# How the second electron of H⁻ responds to the self-interaction correction

The Hartree energy of a density contains the repulsion of each electron with itself. The Perdew–Zunger (PZ) correction subtracts this repulsion orbital by orbital, together with the exchange–correlation energy that the approximate functional assigns to each orbital alone. We derive the resulting orbital equations and their potential at large distance. We then apply them to H⁻ and change four things in turn: the strength of the correction, the nuclear charge, the occupation of the second orbital, and the size of that orbital. At each **Predict**, write down your answer before reading on.

## 1. The corrected functional

Formulas are in Hartree atomic units, and numerical energies are converted with 1 hartree = 27.211 eV. The electrons are nonrelativistic and move around a fixed point nucleus of charge $Z$. The $N$ electrons occupy orbitals $\phi_i$ of definite spin, and orbitals of equal spin are orthonormal. The orbital densities $n_i=|\phi_i|^2$ add up to the spin densities $n_\uparrow$ and $n_\downarrow$, whose sum is $n$.

The Hartree potential and energy of a density $\rho$ are

$$v_H[\rho](\mathbf r)=\int\frac{\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad U[\rho]=\frac12\int\rho\,v_H[\rho]\,d^3r .$$

In the local spin-density approximation (LSDA) the energy is

$$E_{\rm LSDA}=\sum_i\langle\phi_i|-\tfrac12\nabla^2-Z/r|\phi_i\rangle+U[n]+E_{xc}[n_\uparrow,n_\downarrow].$$

We subtract the self-interaction with an adjustable strength $a$, where $0\le a\le1$:

$$E=E_{\rm LSDA}-a\sum_i\big(U[n_i]+E_{xc}[n_i,0]\big).\tag{1}$$

LSDA is $a=0$ and the PZ functional is $a=1$. Because $E_{xc}$ is symmetric in its two arguments, $E_{xc}[n_i,0]$ serves for an orbital of either spin. For $N=1$ and $a=1$ the Hartree and exchange–correlation terms cancel, leaving the energy of one electron in the bare nuclear field.

## 2. The orbital equations

> **Predict.** When (1) is made stationary, do all electrons obey the same Hamiltonian?

We impose orthonormality by varying

$$E-\sum_{ij}\lambda_{ji}\big(\langle\phi_i|\phi_j\rangle-\delta_{ij}\big),$$

where the sum runs over pairs of equal spin and the matrix $\lambda$ is Hermitian, so that the added term is real. A variation of $\phi_i^*$ changes $n_i$, its spin density and $n$ by the same amount, $\phi_i\,\delta\phi_i^*$. By the chain rule the LSDA part contributes $H_0\phi_i$, with

$$H_0=-\tfrac12\nabla^2-\frac Zr+v_H[n]+v_{xc}^{\sigma}[n_\uparrow,n_\downarrow].$$

Here $\sigma$ is the spin of $\phi_i$ and $v_{xc}^\sigma=\delta E_{xc}/\delta n_\sigma$. In the subtracted sum, the term with index $i$ is the one that depends on $\phi_i$. Collecting the contributions gives

$$(H_0+aV_i)\,\phi_i=\sum_j\lambda_{ji}\,\phi_j,\qquad V_i=-v_H[n_i]-v_{xc}^{\uparrow}[n_i,0].\tag{2}$$

At $a=1$ these are the PZ orbital equations. Each orbital has its own potential $V_i$, so the Hamiltonians of two electrons differ when their orbital densities give different $V_i$.

Projecting (2) on $\phi_j$ gives $\lambda_{ji}=\langle\phi_j|H_0+aV_i|\phi_i\rangle$. Since $\lambda$ is Hermitian, a stationary solution with $a>0$ satisfies $\langle\phi_j|V_i-V_j|\phi_i\rangle=0$ for each pair of equal spin. With one electron of each spin there is no such pair, and (2) is an eigenvalue equation for each orbital.

## 3. The potential far from the nucleus

> **Predict.** What net charge does a distant electron see in LSDA, and what after the correction? Does the correction give the second electron of H⁻ an attractive Coulomb tail?

Assume that the orbital densities decay exponentially and that the local potential $v_{xc}$ vanishes at least as fast as some positive power of the density. Both exchange–correlation potentials in (2) then decay exponentially. The leading term of the multipole expansion gives $v_H[n]\to N/r$ and $v_H[n_i]\to1/r$. The total multiplicative potential $V_{\rm eff}$ on the left of (2) therefore obeys

$$\lim_{r\to\infty}rV_{\rm eff}=-(Z-N+a).\tag{3}$$

The tail is $-(Z-N)/r$ in LSDA and $-(Z-N+1)/r$ with the PZ correction. In LSDA an electron is screened from the nucleus by all $N$ electrons, itself included. After the correction it is screened by the other $N-1$.

For H⁻, $Z=1$ and $N=2$. The LSDA tail is the repulsive $+1/r$, and the corrected potential has no $1/r$ term at all. The correction removes a repulsion, and any binding must then come from the short-range part of the potential.

## 4. A model that can be solved by hand

We make two assumptions, and all numbers below belong to the model that they define. First, the correlation energy is set to zero, so that

$$E_{xc}=-\frac34\left(\frac6\pi\right)^{1/3}\sum_\sigma\int n_\sigma^{4/3}\,d^3r,\qquad v_{xc}^\sigma=-\left(\frac{6n_\sigma}{\pi}\right)^{1/3}.$$

Second, the orbitals are restricted to the form $\phi=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$. Until Section 8 the two electrons have opposite spins and share one exponent $\zeta$.

The kinetic energy of this orbital is $\zeta^2/2$, and $\langle1/r\rangle=\zeta$. Summing over spherical shells gives the Hartree potential of its density $n_\phi=\phi^2$:

$$v_\phi(r)=\frac1r-\left(\zeta+\frac1r\right)e^{-2\zeta r}.\tag{4}$$

The two self-energies are

$$U[n_\phi]=\frac5{16}\zeta,\qquad E_{xc}[n_\phi,0]=-c\,\zeta,\qquad c=\frac{81}{256}\left(\frac6{\pi^2}\right)^{1/3},$$

and $c$ has the value 0.2680. Inserting (4) into (2) gives the potential of either electron:

$$V_{\rm eff}=-\frac{Z-2+a}{r}-(2-a)\left(\zeta+\frac1r\right)e^{-2\zeta r}-(1-a)\left(\frac6{\pi^2}\right)^{1/3}\zeta\,e^{-2\zeta r/3}.\tag{5}$$

Its first term is the tail (3). For H⁻ at $a=1$ the first and third terms vanish, and the second is an attractive well of short range.

> **Predict.** Self-exchange cancels part of the self-repulsion in the energy. Is the cancellation equally good in the potential?

It is not, because the two terms scale differently with the density. The Hartree energy is of degree 2, so the expectation value of its potential is $2U$. The exchange energy is of degree $4/3$, so the expectation value of its potential is $\tfrac43E_{xc}$. The self-interaction of one electron is thus $\delta\,\zeta$ in the energy and $\gamma\,\zeta$ in the potential, with

$$\delta=\frac5{16}-c,\qquad\gamma=\frac58-\frac43c .$$

The values are 0.04446 for $\delta$ and 0.2676 for $\gamma$, so the residue in the potential is 6.02 times that in the energy.

The mutual repulsion of the two electrons is $2U[n_\phi]=5\zeta/8$. For one and for two electrons, (1) becomes

$$E_1(\zeta)=\tfrac12\zeta^2-Z\zeta+(1-a)\,\delta\,\zeta,\qquad E_2(\zeta)=2E_1(\zeta)+\tfrac58\zeta .$$

Making $E_2$ stationary in $\zeta$ is the same as imposing the projection of (2) on $\partial\phi/\partial\zeta$. Completing the squares gives the best exponents,

$$\zeta_1=Z-(1-a)\,\delta,\qquad\zeta_2=\zeta_1-\tfrac5{16},$$

with minimum energies $-\zeta_1^2/2$ and $-\zeta_2^2$. We require $Z>\tfrac5{16}+\delta$, so that both exponents are positive.

We follow two measures of binding. The first is the **binding energy** of the second electron, positive when the two-electron system lies lower:

$$A=E_1(\zeta_1)-E_2(\zeta_2)=\zeta_2^2-\tfrac12\zeta_1^2.\tag{6}$$

The second is the **orbital energy** $\varepsilon=\langle\phi|H_0+aV_i|\phi\rangle$:

$$\varepsilon(\zeta)=\tfrac12\zeta^2-Z\zeta+\tfrac58\zeta+(1-a)\,\gamma\,\zeta.\tag{7}$$

At the best exponent $\zeta_2$ it equals

$$\varepsilon=\zeta_2\left[\frac{15}{32}-\frac Z2+(1-a)\,\kappa\right],\qquad\kappa=\gamma-\frac\delta2.\tag{8}$$

Since $V_{\rm eff}$ tends to zero at large $r$, a negative $\varepsilon$ proves by the variational principle that the operator has a bound level. A positive $\varepsilon$ is an upper bound that leaves this question open.

## 5. First change: switch the correction on

> **Predict.** Keep $Z=1$ and raise $a$ from 0 to 1. How do the potential at $r_0$ = 10 bohr, the energy $E_2$, the binding energy $A$ and the orbital energy $\varepsilon$ change? Which moves further, $A$ or $\varepsilon$?

**Reasoning.** By (3) the tail drops by $1/r$, so we expect a change of $-1/r_0$ in the potential.

At a minimum, a shift of the exponent does not affect the energy to first order. Each electron therefore contributes $-\delta\,\zeta$ to the derivative with respect to $a$:

$$\frac{dE_2}{da}=-2\delta\,\zeta_2,\qquad\frac{dA}{da}=\delta\,(2\zeta_2-\zeta_1)=\delta\left(\zeta_1-\tfrac58\right).$$

The anion gains for two electrons and the atom for one more compact electron. Since $\zeta_1>5/8$, the anion gains more and $A$ rises.

At fixed exponent, (7) gives a change of $-\gamma\zeta_2$ in $\varepsilon$. This contains the larger coefficient $\gamma$ and involves no subtraction between atom and anion, so $\varepsilon$ should move much further than $A$.

**Calculation.** The exponent $\zeta_2$ grows from 0.6430 to 0.6875. The predictions in the table use the slopes at $a=0$, and the other columns use (5), (6) and (8). All entries are in eV.

| Quantity | $a=0$ | $a=1$ | Predicted change | Calculated change |
|---|---|---|---|---|
| $V_{\rm eff}(r_0)$ | 2.52 | −2.29 × 10⁻⁵ | −2.72 | −2.52 |
| $E_2$ | −11.25 | −12.86 | −1.56 | −1.61 |
| $A$ | −1.17 | −0.744 | 0.400 | 0.427 |
| $\varepsilon$ | 3.75 | −0.585 | −4.68 | −4.33 |

All four signs are as predicted, and $\varepsilon$ moves 10.1 times as far as $A$. The potential drops by less than $1/r_0$ because the correction also removes the attractive exchange term of (5). The calculated changes of $E_2$ and $A$ differ from the predictions by the second-order terms $-\delta^2$ and $+\delta^2/2$.

The orbital energy is not stationary in $\zeta$, so it responds to the contraction of the orbital already at first order. Differentiating (7) with $d\zeta_2/da=\delta$ gives

$$\frac{d\varepsilon}{da}=-\gamma\,\zeta_2+\delta\left[\tfrac5{16}+(1-a)(\gamma-\delta)\right].$$

The second term is positive and offsets part of the drop.

> **Predict.** Is half of the correction enough to make $\varepsilon$ negative?

The table puts the zero much closer to $a=1$ than to $a=0$, so we expect not. At $Z=1$ the bracket in (8) vanishes at

$$a^*=1-\frac1{32\kappa},$$

which is 0.873. At half strength $\varepsilon$ is still 1.66 eV. For $a^*<a<1$ the operator has a bound level although its tail $(1-a)/r$ is repulsive. The sign of the tail alone therefore does not decide whether a bound level exists.

## 6. Second change: raise the nuclear charge

> **Predict.** Keep $a=1$, treat $Z$ as continuous, and raise it from 1 by $\Delta Z$ = 0.02. Find the slopes of $A$ and $\varepsilon$.

**Reasoning.** By (3) an attractive tail $-\Delta Z/r$ appears. Stationarity gives an energy slope of $-\langle1/r\rangle$ per electron, so

$$\frac{dA}{dZ}=2\zeta_2-\zeta_1=\frac{11}8-1=\frac38 .$$

The orbital energy has the direct slope $-\zeta_2=-11/16$. The orbital also contracts, with $d\zeta_2/dZ=1$, and (7) gives $\partial\varepsilon/\partial\zeta=5/16$. The total slope is $-3/8$. We expect $A$ to rise and $\varepsilon$ to fall, each by 0.204 eV.

**Calculation.** Equation (6) gives a change of 0.210 eV in $A$, and (8) gives −0.210 eV in $\varepsilon$. Each exceeds the prediction in magnitude by $(\Delta Z)^2/2$.

> **Predict.** The two changes are equal and opposite. Why then are $A$ and $\varepsilon$ both negative for H⁻ at $a=1$?

At $a=1$, (7) equals $E_2(\zeta)-E_1(\zeta)$. Hence $-\varepsilon$ is the cost of removing one electron while the other keeps the exponent $\zeta_2$. The remaining electron then relaxes to $\zeta_1=Z$ and releases $\tfrac12(\zeta_1-\zeta_2)^2$, so that

$$A=-\varepsilon-\frac12\left(\frac5{16}\right)^2.\tag{9}$$

This relaxation energy, 1.33 eV, is independent of $Z$. At $Z=1$ it exceeds $-\varepsilon$, which makes $A$ negative.

The corrected model thus has three distinct thresholds. The orbital energy is negative for $Z>15/16$, and the Coulomb tail is attractive for $Z>1$. The binding energy is positive for $Z>\tfrac5{16}(2+\sqrt2)$, which is 1.067.

> **Predict.** Go on to Li⁺, with $Z=3$. The correction changes the tail by the same $-1/r$ as in H⁻. Does it lower $\varepsilon$ by the same amount?

**Reasoning.** The shift of $\varepsilon$ samples $V_i$ where the orbital lies, and at fixed exponent its size is $\gamma\zeta_2$. Adding two nuclear charges raises $\zeta_2$ by 2. The shift should grow by $2\gamma$, or 14.6 eV.

**Calculation.** Subtracting (8) at $a=1$ from (8) at $a=0$ gives

$$\varepsilon_{a=0}-\varepsilon_{a=1}=\kappa\left(Z-\tfrac5{16}-\delta\right)+\delta\left(\tfrac Z2-\tfrac{15}{32}\right).$$

This is linear in $Z$ with slope $\kappa+\delta/2=\gamma$, as predicted. It grows from 4.33 eV in H⁻ to 18.9 eV in Li⁺. In Li⁺ the tail goes from $-1/r$ to $-2/r$, and $\varepsilon$ goes from −56.5 eV to −75.4 eV. The larger shift leaves the sign of $\varepsilon$ unchanged in Li⁺, while the smaller one reverses it in H⁻.

## 7. Third change: remove part of the second electron

Return to $Z=1$ and freeze the exponent at $\zeta=11/16$ for every $a$. Give the spin-down orbital an occupation $f$ between 0 and 1. We extend (1) by weighting the kinetic and nuclear energy of that orbital with $f$ and taking its density to be $fn_\phi$.

> **Predict.** Lower $f$ from 1 to 1/2. How does the orbital energy of the second electron respond at $a=0$, and how at $a=1$?

**Reasoning.** The variation with respect to this orbital now carries an overall factor $f$. After that factor is divided out, the operator of (2) has the potential

$$V_{\rm eff}=-\frac Zr+v_\phi+(1-a)\left[f\,v_\phi-\left(\frac{6fn_\phi}{\pi}\right)^{1/3}\right].$$

Its tail is $-[Z-1-(1-a)f]/r$. At $a=1$ the occupation drops out of the whole potential, so the orbital energy should stay fixed.

At $a=0$ the tail is $+f/r$, and removing charge should lower the level. The self-repulsion scales as $f$ and the self-exchange as $f^{1/3}$, so the slope at $f=1$ is $\zeta\,(5/8-4c/9)$. This predicts a change of −4.73 eV.

**Calculation.** Let $\varepsilon_{\rm PZ}$ be the orbital energy of H⁻ at $a=1$, from the table in Section 5. The energy and the orbital energy are

$$E(f)-E(0)=f\,\varepsilon_{\rm PZ}+(1-a)\,\zeta\left[\tfrac5{16}f^2-c\,f^{4/3}\right],$$

$$\varepsilon(f)=\frac{dE}{df}=\varepsilon_{\rm PZ}+(1-a)\,\zeta\left[\tfrac58f-\tfrac43c\,f^{1/3}\right].\tag{10}$$

At $a=1$ the change is zero. At $a=0$ it is −4.47 eV, smaller in magnitude than predicted because $\varepsilon(f)$ is convex and lies above its tangent.

> **Predict.** Which occupation gives the lowest energy? Does the correction lower the level at every $f$?

At $a=1$ the energy is a straight line of negative slope, and its minimum is at $f=1$. At $a=0$ the convex function $\varepsilon(f)$ starts negative and ends positive, so it crosses zero once, at $f$ = 0.506. The LSDA energy has its minimum there, 1.07 eV below its value at $f=1$. With the frozen orbital, and with removed charge assigned zero energy, LSDA thus favours a fraction of the second electron and PZ favours all of it.

The bracket in (10) changes sign at $f=(32c/15)^{3/2}$, which is 0.432. Below this occupation the self-exchange outweighs the self-repulsion in the potential, and the correction raises the level.

## 8. Fourth change: give the second electron its own size

Restore $f=1$. Let the first electron keep the one-electron exponent $\zeta_1$, and give the second an independent exponent $\eta$.

> **Predict.** At $a=1$ and $Z$ = 1.02, the shared exponent gives a binding energy of −0.535 eV. Can the new freedom make it positive? Use the tail to estimate its size.

**Reasoning.** A diffuse second electron lies mostly outside the first and sees the tail $-(Z-1)/r$. The lowest state in that potential has $\eta=Z-1$ and a binding energy of $(Z-1)^2/2$, here 5.44 meV. Inside the cloud of the first electron the screening is incomplete, which adds attraction. We expect a positive binding energy somewhat above this estimate.

**Calculation.** Averaging (4), taken with exponent $\zeta_1$, over the second orbital gives the mutual repulsion

$$J=\eta-\frac{\eta^3(2\zeta_1+\eta)}{(\zeta_1+\eta)^3}.$$

Exchange does not couple opposite spins. Adding the second electron therefore changes the energy by $W=\tfrac12\eta^2-Z\eta+J+(1-a)\,\delta\,\eta$, or

$$W(\eta)=\frac{\eta^2}2-\big[Z-1-(1-a)\,\delta\big]\eta-\frac{\eta^3(2\zeta_1+\eta)}{(\zeta_1+\eta)^3}.\tag{11}$$

The binding energy is $-W$. At $a=1$ the bracket is the charge $Z-1$ of the tail (3), and the last term is negative. Choosing $\eta=Z-1$ then proves that the binding energy exceeds $(Z-1)^2/2$ for every $Z>1$. The threshold of 1.067 in Section 6 is therefore a consequence of sharing the exponent.

For our value of $Z$, minimising (11) near $\eta=Z-1$ gives an exponent of 0.0228 and a binding energy of 5.92 meV. The sign has reversed, and the size is 1.09 times the estimate from the tail.

> **Predict.** Does this diffuse state survive if the correction is switched off, or if $Z$ is returned to 1?

At $a=0$ the slope of $W$ at $\eta=0$ is $\delta-(Z-1)$. For our value of $Z$ it is positive, 0.0245 in atomic units, so a very diffuse second electron costs energy. In LSDA the slope turns negative once $Z$ exceeds $1+\delta$, which is 1.044. The correction lowers this threshold by $\delta$, to $Z=1$.

At $Z=1$ and $a=1$ the linear term vanishes, and (11) becomes

$$W(\eta)=\frac{\eta^2\,(\eta^3+\eta^2-\eta+1)}{2(1+\eta)^3}.$$

Since $\eta^2-\eta+1=(\eta-\tfrac12)^2+\tfrac34$, this is positive for every $\eta>0$ and tends to zero as the orbital spreads out. With zero correlation energy, exponential orbitals and the first electron held in the hydrogen ground state, H⁻ lies at the threshold: the corrected functional binds the second electron for every $Z>1$, where the tail (3) is attractive, and does not bind it at $Z=1$, where the tail vanishes.

When does adding a diffuse second electron lower the energy? The plot shows $W(\eta)$ from (11) at small $\eta$, with the first electron held at its own best exponent $\zeta_1$ and with $\Delta Z$ = 0.02. With the PZ correction ($a=1$) and $Z=1+\Delta Z$ the curve dips to −5.92 meV at $\eta$ = 0.0228, whereas at $Z=1$ it starts flat and rises, and in LSDA ($a=0$) it rises linearly from the start despite the extra nuclear charge.

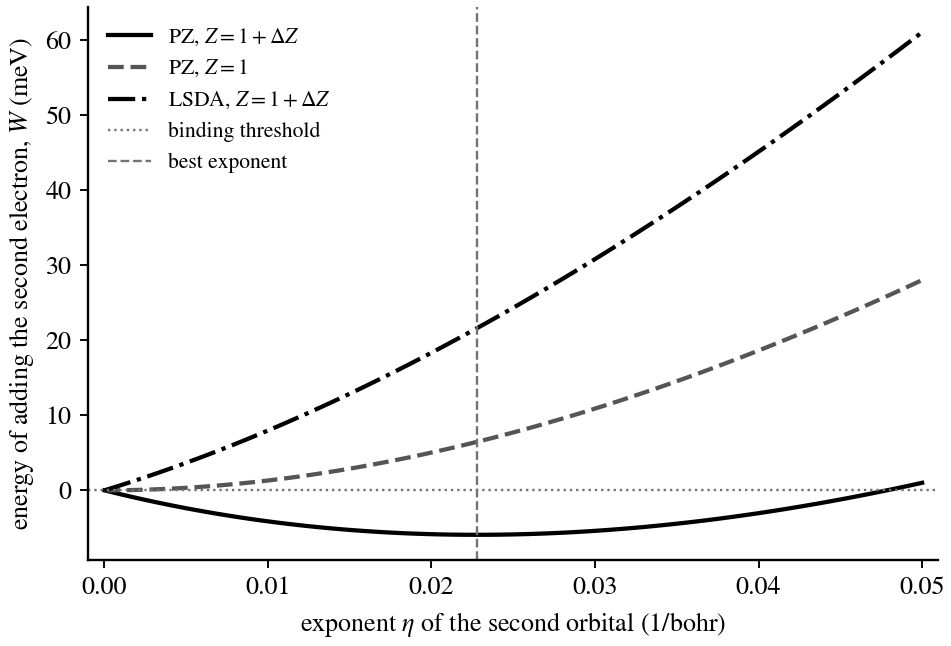

